# Stored gas and the speed of a saturation front in atomic layer deposition

## Problem

A straight cylindrical pore in alumina has diameter $d$ = 50 nm and length $L$ = 20 µm, and its far end is closed. At time $t=0$ the pore contains no precursor and its whole wall is reactive. From then on the mouth is held at a trimethylaluminium (TMA) pressure $p$ = 10 Pa. Gas and wall are at $T$ = 450 K, and a TMA molecule has the mass $m$ = 72 amu. The wall carries an assumed density of reactive sites, $s$ = 4 nm⁻², so the numerical results are those of a model pore.

The model has three premises.

1. TMA is an ideal gas of single molecules. Each molecule that reacts fills one site irreversibly, and a filled wall neither holds nor consumes further TMA.
2. The molecules collide with the wall, which re-emits them diffusely, and not with each other or with reaction products. Their transport along the axis obeys Fick's law in one dimension, with the Knudsen coefficient of a long cylinder, $D=d\bar v/3$, where $\bar v$ is the mean thermal speed. The diameter stays constant during the exposure.
3. The reaction is instantaneous. A front of zero width at depth $x(t)$ separates filled wall from untouched wall, and the gas density vanishes at this front.

Carry out the following tasks.

- **(a)** Find the gas density $n_0$ at the mouth, the number $N$ of sites per pore volume, their ratio $\varepsilon=n_0/N$, and $D$.
- **(b)** Neglect the accumulation of gas in the pore. Find the depth of the front at $t_1$ = 1 s and the time the front needs to reach the closed end.
- **(c)** Derive the law of the front with the stored gas included, and expand it for small $\varepsilon$.
- **(d)** Find the errors of the two answers to (b), and bound the error in the time for any $\varepsilon$.
- **(e)** Find the value of $\varepsilon$ at which stored gas lengthens the saturation time by 1 %.

## Solution

### Step 1. Count molecules and sites

> **Predict.** Imagine the pore filled throughout with TMA at the pressure of the mouth. Would that filling be enough to saturate the wall?

The thermal energy is $k_BT$ = 6.21 × 10⁻²¹ J, and the ideal gas law gives

$n_0=p/(k_BT)$ = (10 Pa)/(6.21 × 10⁻²¹ J) = 1.61 × 10²¹ m⁻³.

A slice of length $\Delta z$ has wall area $\pi d\,\Delta z$ and volume $\pi d^2\Delta z/4$. The number of sites per pore volume is therefore

$N=4s/d$ = 4 × (4.00 × 10¹⁸ m⁻²)/(5.00 × 10⁻⁸ m) = 3.20 × 10²⁶ m⁻³.

The ratio is the pure number

$\varepsilon=n_0/N=pd/(4sk_BT)$ = 5.03 × 10⁻⁶.

One filling is not enough: it contains on average 63.2 molecules, while the wall has 1.26 × 10⁷ sites. Saturation takes $1/\varepsilon$ = 1.99 × 10⁵ fillings.

With $m$ = 1.20 × 10⁻²⁵ kg, the Maxwell distribution gives $\bar v=\sqrt{8k_BT/(\pi m)}$ = 364 m/s, so

$D=d\bar v/3$ = (5.00 × 10⁻⁸ m)(364 m/s)/3 = 6.06 × 10⁻⁶ m²/s.

### Step 2. Write the balance at the front

Let $z$ be the depth measured from the mouth and $n(z,t)$ the mean number density of TMA. The flux per unit cross-section is $J=-D\,\partial n/\partial z$, counted positive into the pore. Behind the front the wall consumes nothing, so conservation of molecules gives

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}\quad(0<z<x),\qquad n(0,t)=n_0,\qquad n(x,t)=0. \tag{1}$$

> **Predict.** The boundary $x(t)$ is itself unknown, so one more condition is needed. What fixes its speed?

An advance $dx$ fills $N\,dx$ sites per unit cross-section, and the flux arriving in the time $dt$ has to supply them. The gas density at the front is zero, so the advance adds no term for gas swept up. The result is the Stefan condition

$$N\frac{dx}{dt}=-D\left.\frac{\partial n}{\partial z}\right|_{z=x},\qquad x(0)=0. \tag{2}$$

Both sides have the unit m⁻² s⁻¹. Equations (1) and (2) apply until the front reaches $z=L$.

### Step 3. Solve the quasi-steady problem

The quasi-steady approximation sets $\partial n/\partial t=0$ in (1), so that the flux entering the mouth equals the flux arriving at the front. This is the shrinking-core model in one dimension, the core being the unreacted length $L-x$.

> **Predict.** What shape does the density profile take, and with what power of time does the front advance?

With a vanishing second derivative the profile is the straight line $n=n_0(1-z/x)$, and the flux is $Dn_0/x$. Equation (2) becomes $x\,dx/dt=\varepsilon D$. Integration gives the quasi-steady depth, which grows as $\sqrt t$, and the time at which it equals $L$:

$$x_{\mathrm{qs}}^2=2\varepsilon Dt,\qquad t_{\mathrm{qs}}=\frac{L^2}{2\varepsilon D}. \tag{3}$$

Here $2\varepsilon D$ = 6.10 × 10⁻¹¹ m²/s, and the answers to (b) are

$x_{\mathrm{qs}}(t_1)$ = √[(6.10 × 10⁻¹¹ m²/s)(1 s)] = 7.81 µm,

$t_{\mathrm{qs}}$ = (2.00 × 10⁻⁵ m)²/(6.10 × 10⁻¹¹ m²/s) = 6.56 s.

### Step 4. Restore the stored gas

> **Predict.** Some of the molecules that enter must stay in the gas to build up the profile. Does this change the power of time, or the coefficient in front of it?

Equations (1) and (2) keep their form when all lengths are multiplied by $\lambda$ and all times by $\lambda^2$. We therefore seek a solution with the same power of time and a new dimensionless coefficient $q$:

$$x=2q\sqrt{Dt},\qquad n=n_0f(\eta),\qquad \eta=\frac{z}{2\sqrt{Dt}}. \tag{4}$$

The derivatives are $\partial n/\partial t=-n_0\eta f'/(2t)$ and $D\,\partial^2n/\partial z^2=n_0f''/(4t)$, so (1) becomes

$$f''+2\eta f'=0,\qquad f(0)=1,\qquad f(q)=0.$$

One integration gives $f'\propto e^{-\eta^2}$. With the error function $\operatorname{erf}\eta=(2/\sqrt\pi)\int_0^\eta e^{-y^2}dy$, a second integration and the two boundary values give the profile and its flux:

$$n=n_0\left(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}q}\right),\qquad J=n_0\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\eta^2}}{\operatorname{erf}q}. \tag{5}$$

The front lies at $\eta=q$ and moves with the speed $dx/dt=q\sqrt{D/t}$. Condition (2) then reads

$$Nq\sqrt{\frac Dt}=n_0\sqrt{\frac{D}{\pi t}}\;\frac{e^{-q^2}}{\operatorname{erf}q}.$$

The time cancels, which confirms the form (4), and what remains is an equation for $q$:

$$\boxed{\sqrt\pi\,q\,e^{q^2}\operatorname{erf}q=\varepsilon} \tag{6}$$

The left side rises monotonically from zero to infinity as $q$ does, so each $\varepsilon>0$ has one positive root. Stored gas changes the coefficient and leaves the square-root law intact.

### Step 5. Expand for small ε

> **Predict.** What must $q^2$ approach for (4) to agree with (3) at small $\varepsilon$? What sign will the first correction have?

Define $u=2q^2$, so that $x^2=2uDt$. Agreement with (3) requires $u/\varepsilon\to1$.

To expand (6), put $g(q)=\sqrt\pi\,e^{q^2}\operatorname{erf}q$. Differentiation gives $g'=2qg+2$, with $g(0)=0$. Inserting the series $g=\sum_{k\ge0}a_kq^{2k+1}$ yields $a_0=2$ and $(2k+1)a_k=2a_{k-1}$. Hence $g=2q+4q^3/3+8q^5/15+\dots$, and (6), which says $qg=\varepsilon$, becomes

$$\varepsilon=u+\frac{u^2}{3}+\frac{u^3}{15}+\dots \tag{7}$$

The recurrence makes every coefficient positive. It follows that $u<\varepsilon$: the front lies behind its quasi-steady position.

To invert (7), insert $u=\varepsilon+b_2\varepsilon^2+b_3\varepsilon^3+\dots$ and compare powers. The second order gives $b_2+1/3=0$. The third gives $b_3+2b_2/3+1/15=0$, so $b_3=7/45$. The answer to (c) is

$$\boxed{x^2=2\varepsilon Dt\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}-\dots\right)} \tag{8}$$

The square root of (8) gives $x=x_{\mathrm{qs}}(1-\varepsilon/6+\dots)$. The front reaches the closed end at $t_L=L^2/(2uD)$, so the relative lengthening of the saturation time is

$$\delta\equiv\frac{t_L}{t_{\mathrm{qs}}}-1=\frac{\varepsilon}{u}-1=\frac{\varepsilon}{3}-\frac{2\varepsilon^2}{45}+\dots \tag{9}$$

### Step 6. Account for the factor 1/3

> **Predict.** A straight profile stores $n_0x/2$ molecules per unit cross-section, against $Nx$ bound to the wall. The ratio is $\varepsilon/2$. Why is the correction in (8) $\varepsilon/3$ instead?

By (5), the flux at the front is $e^{-q^2}$ times the flux at the mouth at every instant. The number of molecules that have entered is thus $e^{q^2}$ times the number bound, and the difference is in the gas:

$$\frac{\text{stored}}{\text{bound}}=e^{q^2}-1=\frac{\varepsilon}{2}+\dots$$

The estimate of the stored amount is therefore right to first order. The inflow changes as well, however. Using $x=2q\sqrt{Dt}$ and $\operatorname{erf}q=(2q/\sqrt\pi)(1-q^2/3+\dots)$ in (5) gives

$$J(0,t)=\frac{Dn_0}{x}\,\frac{2q}{\sqrt\pi\operatorname{erf}q}=\frac{Dn_0}{x}\left(1+\frac{\varepsilon}{6}+\dots\right).$$

At the mouth the profile is steeper than the straight line to the same front, and it draws in an extra fraction $\varepsilon/6$. Storage removes the fraction $\varepsilon/2$. The flux that drives the front is then $Dn_0/x$ times $1+\varepsilon/6-\varepsilon/2=1-\varepsilon/3$, to first order, in agreement with (8).

### Step 7. Bound the error without a series

> **Predict.** Does the profile (5) lie above or below the straight line? Can $\delta$ exceed $\varepsilon/3$ when $\varepsilon$ is large?

Consider the first moment of the stored gas, $M(t)=\int_0^x z\,n\,dz$. The moving upper limit contributes nothing to its derivative, because $n(x,t)=0$. Using (1), integrating by parts and then using (2) gives

$$\frac{dM}{dt}=D\int_0^x z\,\frac{\partial^2n}{\partial z^2}\,dz=Dx\left.\frac{\partial n}{\partial z}\right|_{z=x}+Dn_0=-Nx\frac{dx}{dt}+Dn_0.$$

Both $M$ and $x$ vanish at $t=0$, so

$$\tfrac12Nx^2+M=Dn_0t. \tag{10}$$

Dropping $M$ recovers (3). At $x=L$, equation (10) states that $t_L-t_{\mathrm{qs}}=M/(Dn_0)$.

Since $f'<0$, the curvature $f''=-2\eta f'$ is positive for $\eta>0$. The profile is convex and lies below the straight line joining its end points. Consequently

$$0<M<\int_0^L z\,n_0\left(1-\frac zL\right)dz=\frac{n_0L^2}{6}.$$

Dividing by $Dn_0$, and then by $t_{\mathrm{qs}}$, gives for every $\varepsilon>0$

$$0<t_L-t_{\mathrm{qs}}<\frac{L^2}{6D},\qquad 0<\delta<\frac{\varepsilon}{3}. \tag{11}$$

The first-order term of (9) is thus also an upper bound on the error.

The plot below shows $\delta$ from the numerical root of (6), which depends on $\varepsilon$ alone, together with the bound (11) and the two-term series (9). The three curves merge at small $\varepsilon$. At $\varepsilon$ = 1 the full result, 0.300, lies between the series, 0.289, and the bound, 0.333, and both gaps widen as $\varepsilon$ grows.

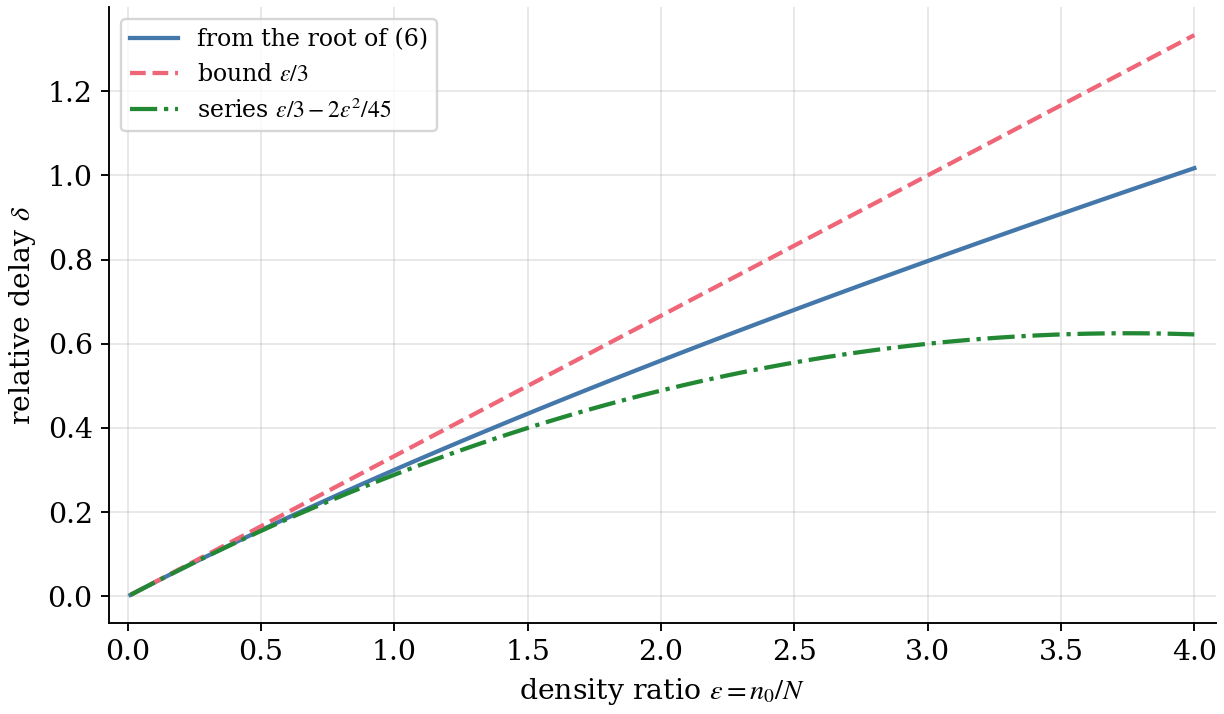

### Step 8. Evaluate the errors for the TMA pore

> **Predict.** With $\varepsilon$ = 5.03 × 10⁻⁶, is the front at $t_1$ displaced by more or less than one pore diameter?

Equation (8) gives $q=\sqrt{u/2}$ = 0.00159. To first order the relative error in the depth is $\varepsilon/6$ = 8.38 × 10⁻⁷, and the front lags by

$x_{\mathrm{qs}}-x\simeq x_{\mathrm{qs}}\,\varepsilon/6$ = (7810 nm) × 8.38 × 10⁻⁷ = 0.00655 nm.

This is less than a thousandth of the pore diameter. The relative error in the saturation time is $\delta\simeq\varepsilon/3$ = 1.68 × 10⁻⁶, which corresponds to a delay of

$t_L-t_{\mathrm{qs}}\simeq L^2/(6D)$ = (2.00 × 10⁻⁵ m)²/(6 × 6.06 × 10⁻⁶ m²/s) = 1.10 × 10⁻⁵ s

in a total of 6.56 s. By (11), the higher orders cannot make the delay larger than this. These values answer (d).

> **Predict.** If the pressure is doubled, what happens to the saturation time, the relative error and the delay?

Doubling $p$ doubles $\varepsilon$ and leaves $D$ unchanged, so $t_{\mathrm{qs}}$ is halved. To first order $\delta$ doubles. The delay $t_{\mathrm{qs}}\delta$ stays at $L^2/(6D)$ to leading order, since this expression contains neither the pressure nor the site density.

### Step 9. Find where the correction reaches 1 %

> **Predict.** Use (11) to place a lower limit on the value of $\varepsilon$ asked for in (e).

The bound requires $\varepsilon>3\delta$ = 0.0300. For the value itself, combine (6) with $\delta=\varepsilon/(2q^2)-1$:

$$\frac{\sqrt\pi\,e^{q^2}\operatorname{erf}q}{2q}=1+\delta.$$

For $\delta$ = 1 % the numerical root is $q$ = 0.1221, and (6) then gives $\varepsilon$ = 0.03012. The table compares the error found from the numerical root of (6) with the bound (11) and the two-term series (9).

| $\varepsilon$ | $q$ from (6) | $\delta$ from the root | bound $\varepsilon/3$ | $\varepsilon/3-2\varepsilon^2/45$ |
|---|---|---|---|---|
| 0.01 | 0.0706 | 0.00333 | 0.00333 | 0.00333 |
| 0.1 | 0.220 | 0.0329 | 0.0333 | 0.0329 |
| 1 | 0.620 | 0.300 | 0.333 | 0.289 |

Neither $L$ nor $D$ appears in (6), so under premises 1 to 3 the relative error of neglecting stored gas is fixed by $\varepsilon=pd/(4sk_BT)$. The answer to (e), $\varepsilon$ = 0.0301, is 5990 times the value for the model pore of diameter 50 nm exposed to TMA at 10 Pa.